# Stress with smearing and electronic thermal pressure

With smeared occupations, the stress is the strain derivative of the free energy $F=E-TS$, and it can be evaluated with the orbitals and occupations held fixed. Its temperature dependence gives an electronic thermal pressure. Route 1 derives both statements from the stationarity of $F$. Route 2 derives them from mechanical work and the motion of the energy levels.

## Conventions and results

A periodic cell of volume $\Omega$ holds a fixed number $N$ of electrons, with density $n=N/\Omega$. The smearing width is $\tau=k_BT$. The cell is large enough to contain all sampled wave vectors, so the index $i$ labels spin orbitals and no k-point weights appear.

A symmetric strain $\varepsilon$ maps $\mathbf r\to(1+\varepsilon)\mathbf r$, and the ions stay at fixed fractional coordinates. Strain derivatives are taken at $\varepsilon=0$. Tensile stress is positive and the pressure is $P=-\tfrac13\operatorname{tr}\sigma$. To first order, $\delta\Omega=\Omega\operatorname{tr}\varepsilon$.

The orbitals are expanded in plane waves with a fixed set of Miller indices, normalised to the cell, so the basis is orthonormal at every strain. The coefficient vectors $c_i$ and occupations $f_i$ form the density matrix $\rho=\sum_i f_i\,c_ic_i^\dagger$. The total energy $E(\rho;\varepsilon)$ defines the Hamiltonian $h$ through $\delta E=\operatorname{Tr}(h\,\delta\rho)$ at fixed strain. In equilibrium at chemical potential $\mu$,

$$
hc_i=e_ic_i,\qquad f_i=f\!\left(\frac{e_i-\mu}{\tau}\right),\qquad f(x)=\frac{1}{\exp x+1}.
$$

The density of states $g(e,\Omega)$ counts both spins and belongs to the whole cell; it is not divided by the volume. The Fermi energy $E_F$ is the limit of $\mu$ as $T\to0$. We write $g_F(\Omega)=g(E_F(\Omega),\Omega)$, so $dg_F/d\Omega$ is taken at fixed $N$ and includes the shift of $E_F$.

The three results to be derived are the stress,

$$
\sigma_{\alpha\beta}=\frac1\Omega\left.\frac{dF}{d\varepsilon_{\alpha\beta}}\right|_{N,T}=\frac1\Omega\left.\frac{\partial E}{\partial\varepsilon_{\alpha\beta}}\right|_{c,f},\tag{1}
$$

the thermal pressure for Fermi–Dirac smearing,

$$
\Delta P\equiv P(T)-P(0)=\frac{\pi^2}{6}\,\tau^2\,\frac{dg_F}{d\Omega}+O(\tau^4),\tag{2}
$$

and the pressure of free electrons,

$$
P=\frac25\,nE_F\left[1+\frac{5\pi^2}{12}\left(\frac{\tau}{E_F}\right)^2+O\!\left(\frac{\tau^4}{E_F^4}\right)\right].\tag{3}
$$

## Route 1: stationarity of the free energy

### The stationary point

This route takes the first equality in (1) as the definition of stress, so that $P=-dF/d\Omega$. The entropy is

$$
S=k_B\sum_i s(f_i),\qquad s(f)=-f\ln f-(1-f)\ln(1-f).
$$

Lagrange multipliers $\mu$ and $\Lambda_{ij}$ impose the electron count and orthonormality:

$$
L=E-\tau\sum_i s(f_i)-\mu\Big(\sum_i f_i-N\Big)-\sum_{ij}\Lambda_{ij}\big(c_i^\dagger c_j-\delta_{ij}\big).
$$

Varying $c_i^\dagger$ gives $f_i\,hc_i=\sum_j\Lambda_{ij}c_j$, which the eigenvectors of $h$ satisfy. Since $\partial E/\partial f_i=c_i^\dagger hc_i=e_i$, varying $f_i$ gives

$$
e_i-\tau s'(f_i)=\mu,\qquad s'(f)=\ln\frac{1-f}{f}.\tag{4}
$$

The solution of (4) is the Fermi–Dirac occupation. The equilibrium state is therefore a stationary point of $L$.

### The strain derivative

Let $y_a$ run over all the variables: coefficients, occupations and multipliers. The constraints hold at each strain, so $F=L$ along the solution, and

$$
\frac{dF}{d\varepsilon_{\alpha\beta}}=\left.\frac{\partial L}{\partial\varepsilon_{\alpha\beta}}\right|_y+\sum_a\frac{\partial L}{\partial y_a}\,\frac{dy_a}{d\varepsilon_{\alpha\beta}}.
$$

Each term of the sum vanishes by stationarity. Neither the entropy nor the constraints contain the strain explicitly, so the first term is $\partial E/\partial\varepsilon_{\alpha\beta}$ at fixed $c$ and $f$. This proves (1).

The occupations do respond to strain, but by (4) their effects on $E$ and on $TS$ cancel:

$$
\sum_i\big[e_i-\tau s'(f_i)\big]\frac{df_i}{d\varepsilon_{\alpha\beta}}=\mu\,\frac{dN}{d\varepsilon_{\alpha\beta}}=0.
$$

### The entropy at low temperature

The same argument with $T$ in place of the strain gives $dF/dT=-S$, so $F(T)-F(0)$ follows from the entropy. Replace the sum over levels by an integral over a smooth $g$ and set $e=\mu+\tau x$:

$$
S=k_B\tau\int g(\mu+\tau x)\,s(f(x))\,dx,\qquad s(f(x))=\ln\!\big[1+\exp(-\lvert x\rvert)\big]+\frac{\lvert x\rvert}{\exp\lvert x\rvert+1}.
$$

Expand each of the two terms in powers of $\exp(-\lvert x\rvert)$ and integrate over $x>0$. Each gives $\sum_{l\ge1}(-1)^{l+1}/l^2=\pi^2/12$, so the integral of $s(f(x))$ over the whole axis is $\pi^2/3$.

Because $s(f(x))$ is even, the term linear in $\tau x$ in the expansion of $g$ drops out. Because $f(x)$ differs from the zero-temperature step by an odd function, the electron count has no term linear in $\tau$, and $\mu-E_F=O(\tau^2)$. If the levels are self-consistent, we take their change with temperature to be $O(\tau^2)$ as well. Then

$$
S=\frac{\pi^2}{3}k_B\tau g_F+O(\tau^3),\qquad F(T)-F(0)=-\frac{\pi^2}{6}\tau^2g_F+O(\tau^4).\tag{5}
$$

Applying $-d/d\Omega$ at fixed $N$ and $T$ gives (2).

### Free electrons

For free electrons of mass $m$,

$$
E_F=\frac{\hbar^2}{2m}(3\pi^2n)^{2/3},\qquad F(0)=\frac35NE_F,\qquad g_F=\frac{3N}{2E_F}.
$$

Since $E_F\propto\Omega^{-2/3}$, we find $P(0)=\tfrac25nE_F$ and $dg_F/d\Omega=2g_F/(3\Omega)=n/E_F$. To order $\tau^2$, equation (2) becomes

$$
\Delta P=\frac{\pi^2}{6}\,\frac{n\tau^2}{E_F}.\tag{6}
$$

Adding $P(0)$ and factoring it out gives (3).

## Route 2: mechanical work and level motion

### Stress from work

This route defines stress by the work done on the cell, $\delta W=\Omega\sum_{\alpha\beta}\sigma_{\alpha\beta}\,\delta\varepsilon_{\alpha\beta}$. Start from equilibrium, where $[\rho,h]=0$, disconnect the heat bath and apply a small strain. No heat flows, so $\delta W=\delta E$.

The isolated density matrix evolves unitarily, which preserves its eigenvalues $f_i$. Evolution under the unstrained $h$ leaves $\rho$ unchanged and can be factored out. What remains is $\delta\rho=[A,\rho]$, with $A$ anti-Hermitian and of first order in the strain. The cyclic property of the trace gives

$$
\operatorname{Tr}(h\,\delta\rho)=\operatorname{Tr}\big(h[A,\rho]\big)=\operatorname{Tr}\big(A[\rho,h]\big)=0.
$$

The first-order work thus comes from the explicit strain dependence of $E$, and $\Omega\sigma_{\alpha\beta}=\partial E/\partial\varepsilon_{\alpha\beta}$ at fixed $c$ and $f$.

Stress is a property of the equilibrium state, so the same $\sigma$ does the work in a reversible isothermal strain. There the first and second laws give $\delta E=\delta W+T\,\delta S$, or $\delta W=\delta F$. Both forms in (1) follow.

### Pressure as a sum over levels

Now take independent electrons, with $E=\sum_if_ie_i+E_{\rm ion}(\Omega)$ and levels that depend on $\Omega$ but not on $T$. With $P_{\rm ion}=-dE_{\rm ion}/d\Omega$, the Hellmann–Feynman theorem turns the mechanical stress into

$$
P=P_{\rm ion}-\sum_if_i\,\frac{de_i}{d\Omega}.
$$

Define the number of levels below $e$ as $M(e,\Omega)=\sum_i\theta(e-e_i(\Omega))$, where $\theta$ is the unit step. Its partial derivatives are

$$
g=\frac{\partial M}{\partial e},\qquad p\equiv\frac{\partial M}{\partial\Omega}=-\sum_i\delta(e-e_i)\,\frac{de_i}{d\Omega}.
$$

Thus $p(e)$ is the pressure per unit energy carried by filled levels at $e$, and

$$
N=\int g\,f\,de,\qquad P=P_{\rm ion}+\int p\,f\,de.\tag{7}
$$

### Expansion at fixed electron number

Let $\phi(e)$ be smooth near $\mu$, and let $\Phi(e)$ be its integral from below the lowest level. Integration by parts gives

$$
\int\phi\,f\,de=\int\Phi(\mu+\tau x)\left(-\frac{df}{dx}\right)dx.
$$

The kernel $-df/dx=1/[4\cosh^2(x/2)]$ is even, has unit area and has second moment $4\int_0^\infty xf(x)\,dx=\pi^2/3$. A Taylor expansion of $\Phi$ yields the Sommerfeld formula, with a prime for $\partial/\partial e$:

$$
\int\phi\,f\,de=\Phi(\mu)+\frac{\pi^2}{6}\tau^2\phi'(\mu)+O(\tau^4).
$$

Apply it to both integrals in (7) and keep terms through $\tau^2$, with all functions evaluated at $E_F$. Holding $N$ fixed requires

$$
\mu-E_F=-\frac{\pi^2}{6}\tau^2\,\frac{g'}{g}.
$$

The pressure changes through this shift and through the broadening of the Fermi edge:

$$
\Delta P=p\,(\mu-E_F)+\frac{\pi^2}{6}\tau^2p'=\frac{\pi^2}{6}\tau^2\left(p'-\frac{p\,g'}{g}\right).\tag{8}
$$

The mixed derivatives of $M$ are equal, so $p'=\partial g/\partial\Omega$. Differentiating $M(E_F,\Omega)=N$ gives $dE_F/d\Omega=-p/g$. The bracket in (8) is therefore

$$
\frac{\partial g}{\partial\Omega}+g'\,\frac{dE_F}{d\Omega}=\frac{dg_F}{d\Omega},
$$

which proves (2) without evaluating an entropy.

### Free electrons

A plane wave with fixed Miller indices has a wave vector that changes as $\mathbf q\to(1-\varepsilon)\mathbf q$ to first order. Differentiating $e=\hbar^2q^2/2m$ at fixed occupation gives

$$
\sigma_{\alpha\beta}=-\frac{\hbar^2}{m\Omega}\sum_if_i\,q_{i\alpha}q_{i\beta}.
$$

The trace shows that each filled level contributes $2e_i/(3\Omega)$ to the pressure, so $p=2eg/(3\Omega)$ with $g\propto e^{1/2}$. Integrating $p$ up to $E_F$ gives $P(0)=\tfrac25nE_F$. The bracket in (8) is $g_F/\Omega-g_F/(3\Omega)=n/E_F$, and (3) follows again.

For this $g$, the integrals (7) can also be written without expanding in $\tau$. With $\eta=\mu/\tau$,

$$
\Gamma(\tfrac52)\,\mathcal F_{1/2}(\eta)=\left(\frac{E_F}{\tau}\right)^{3/2},\qquad P=n\tau\,\frac{\mathcal F_{3/2}(\eta)}{\mathcal F_{1/2}(\eta)},\tag{9}
$$

where the Fermi–Dirac integrals are

$$
\mathcal F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{u^j\,du}{\exp(u-\eta)+1}.
$$

## What each route assumes

**Both routes** take fixed $N$, ions without thermal motion, a differentiable energy, and a basis whose size and overlap matrix do not change with strain. For (2) they take Fermi–Dirac occupations and a continuum of levels with $g_F>0$. The density of states must be smooth in energy and volume near $E_F$, and $\tau$ must be small compared with the energy scale on which it varies. Equation (3) adds the free-electron dispersion and $\tau\ll E_F$.

| Premise | Route 1 | Route 2 |
|---|---|---|
| Definition of stress | Derivative of $F$ | Work per strain and volume |
| State of the electrons | Stationary point of $L$ | $[\rho,h]=0$ |
| Response to strain | Differentiable stationary solution | Unitary and linear in the strain |
| Role of the entropy | Part of the functional | Thermodynamic entropy, used to identify $\delta W$ with $\delta F$ |
| Levels, for (2) | May shift by $O(\tau^2)$ | Independent of $T$, with smooth $p(e)$ |
| Source of $\pi^2/3$ | Area under $s(f(x))$ | Second moment of $-df/dx$ |

Route 1 proves (1) without using the form of $s$. The result therefore holds for any smearing generated by a differentiable $s(f)$, provided $F$ is built with that same function. Route 2 obtains the fixed-occupation formula for any occupations of the eigenstates of $h$.

The two sources of $\pi^2/3$ agree because (4) implies $ds/dx=x\,df/dx$. Integration by parts then gives

$$
\int s\,dx=\int x^2\left(-\frac{df}{dx}\right)dx.
$$

The coefficient in (2) is half this integral, so it depends on the smearing function. Gaussian smearing, $f=\tfrac12\operatorname{erfc}x$, has $s=\exp(-x^2)/(2\sqrt\pi)$, and $\pi^2/6$ is replaced by $1/4$.

## Worked example: a model wiring metal

Model a wiring metal as a free-electron gas with an assumed 3 electrons per atom and an assumed volume of 16 Å³ per atom. We omit $E_{\rm ion}$, which cancels in $\Delta P$. All values below belong to this model.

The density is 1.87 × 10²³ cm⁻³, the Fermi energy is 11.9 eV, and the kinetic pressure $P(0)$ is 144 GPa. At $\tau$ = 0.1 eV, equation (5) gives $TS$ = 12.4 meV per atom. Equation (6) gives a thermal pressure of 41.4 MPa, a fraction 2.88 × 10⁻⁴ of $P(0)$.

The table compares (6) with $P-P(0)$ from the unexpanded equations (9).

| $\tau$ (eV) | $\Delta P$ from (6) (MPa) | $\Delta P$ from (9) (MPa) | Excess of (6) over (9) (%) |
|---|---|---|---|
| 0.1 | 41.367 | 41.363 | 0.010 |
| 0.3 | 372.30 | 371.96 | 0.094 |
| 1.0 | 4136.7 | 4091.9 | 1.1 |

By (6), keeping the thermal pressure below a tolerance of 10 MPa requires $\tau$ below 0.049 eV.

Equation (5) also fixes which energy to use in a finite-difference check of the stress. It gives $E(T)-E(0)=+\tfrac{\pi^2}{6}\tau^2g_F$, so at fixed $N$ and $T$, through order $\tau^2$,

$$
-\frac{dF}{d\Omega}=P(0)+\Delta P,\qquad-\frac{dE}{d\Omega}=P(0)-\Delta P,\qquad-\frac{d}{d\Omega}\frac{E+F}{2}=P(0).
$$

The pressure from (1) matches the first of these. For the model at $\tau$ = 0.1 eV, differentiating $(E+F)/2$ gives a pressure lower by 41.4 MPa, and differentiating $E$ gives one lower by 82.7 MPa.

The smearing width $\tau$ is varied in the figure, which shows the three derivatives through order $\tau^2$ for the model at fixed density $n$ = 1.87 × 10²³ cm⁻³. The pressures from $F$ and $E$ move away from $P(0)$ = 144 GPa quadratically and in opposite directions, while the one from $(E+F)/2$ stays at $P(0)$. The points, calculated from the unexpanded equations (9) at the three widths in the table, follow the derivative of $F$.

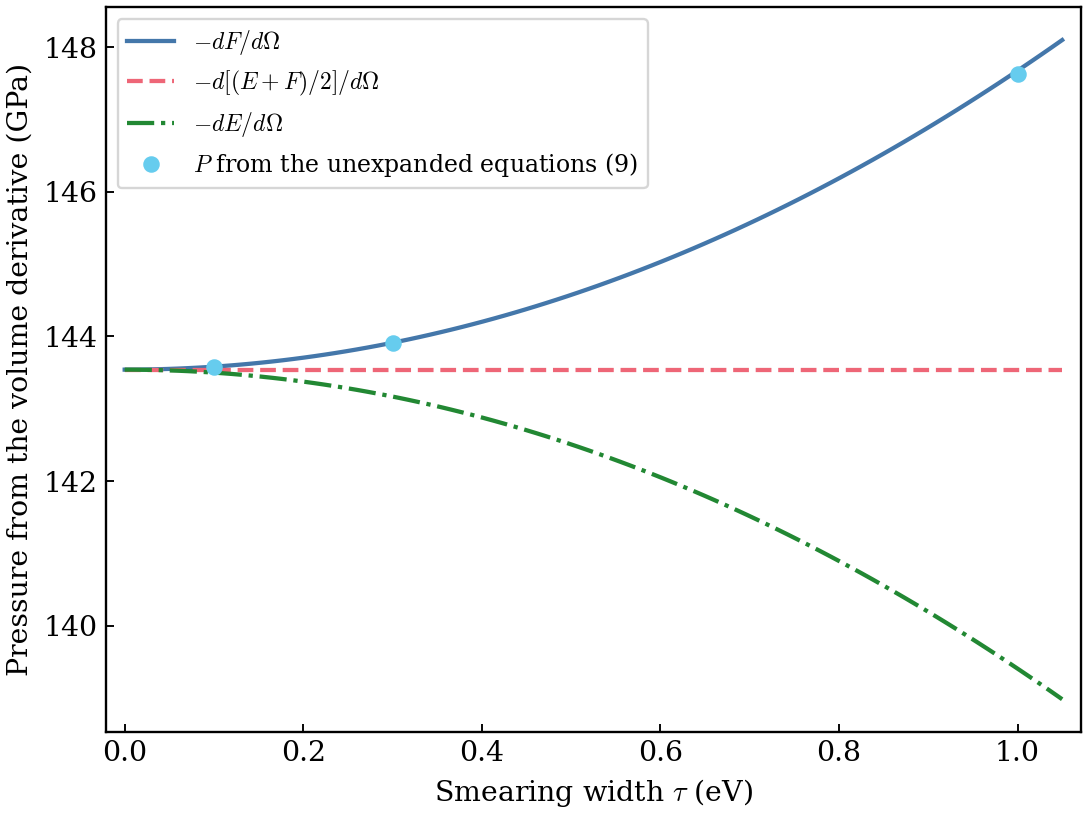

